# Lithium loss in a silicon cell compared with two capacitors

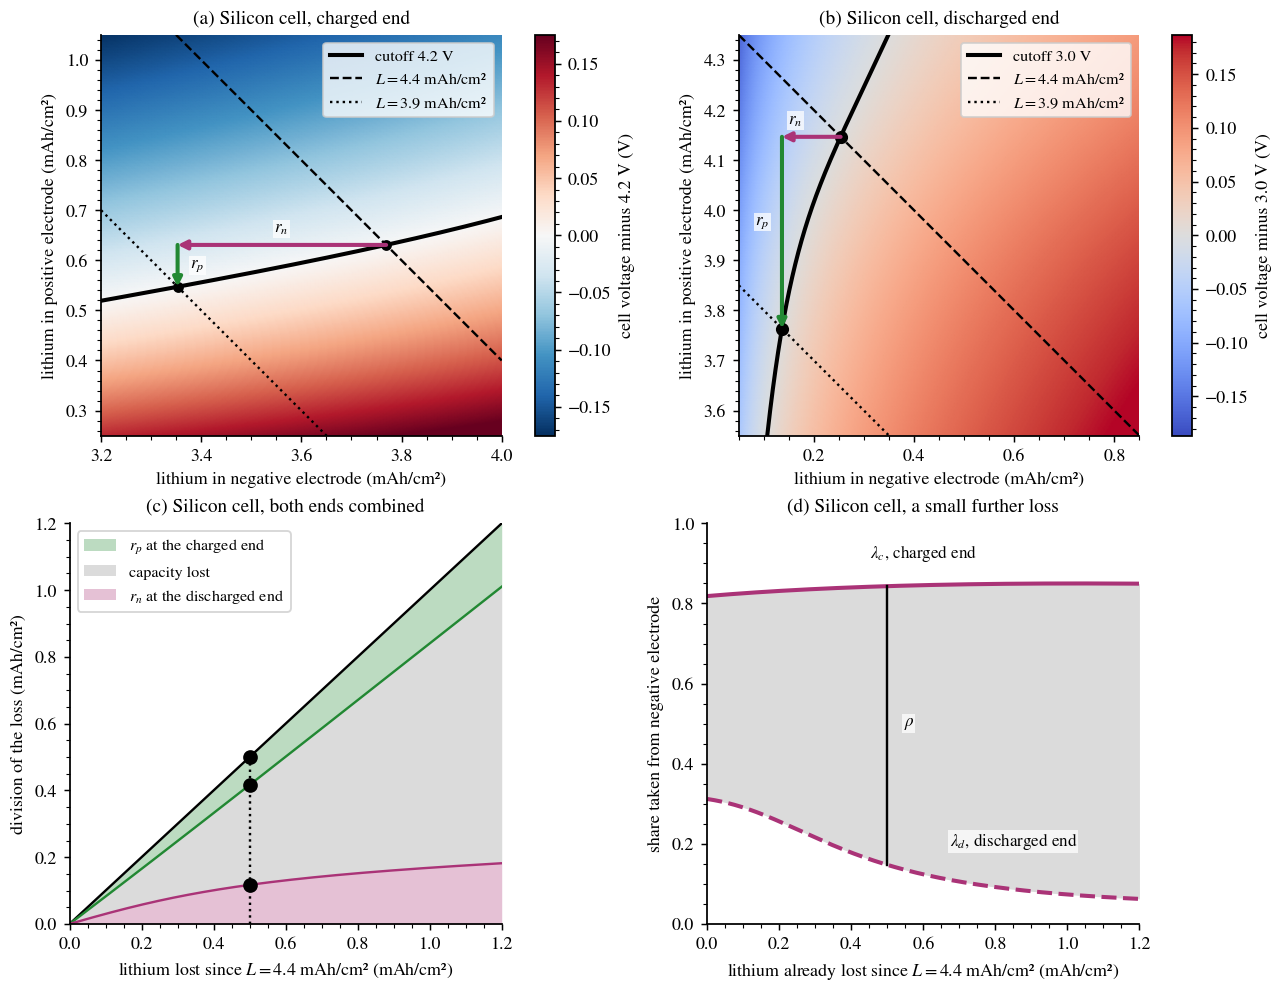

Two capacitors in parallel share a loss of charge in proportion to their capacitances. The electrodes of this model cell, silicon against a layered oxide, share lost lithium in the same way. At a fixed cutoff and low current, their potentials must shift together.

**(a)** Going from the dashed to the dotted line removes 0.5 mAh/cm² of lithium. Silicon gives up $r_n$, the oxide $r_p$. At the charged end, the magenta arrow is the long one.

**(b)** At the discharged end, the long arrow is green. Constant capacitors would split the loss identically at both ends, but here the lithium released per volt changes with potential.

**(c)** Cell capacity is the difference in silicon's lithium content between the two ends, so the capacity lost is the difference between the two $r_n$. At the dotted line this is $0.42-0.12=0.30$ mAh/cm². For constant capacitors the grey band would have no height: lithium would vanish without any loss of capacity.

**(d)** For a small further loss, silicon's shares are $\lambda_c$ and $\lambda_d$, and $\rho=\lambda_c-\lambda_d$ is the capacity lost per lithium lost. Compare the black line with the gap at the left edge. Mostly the dashed curve has moved: as the potentials rise, nearly empty silicon releases less per volt and the oxide more. With electrodes otherwise unchanged, equal lithium losses therefore cost increasing capacity.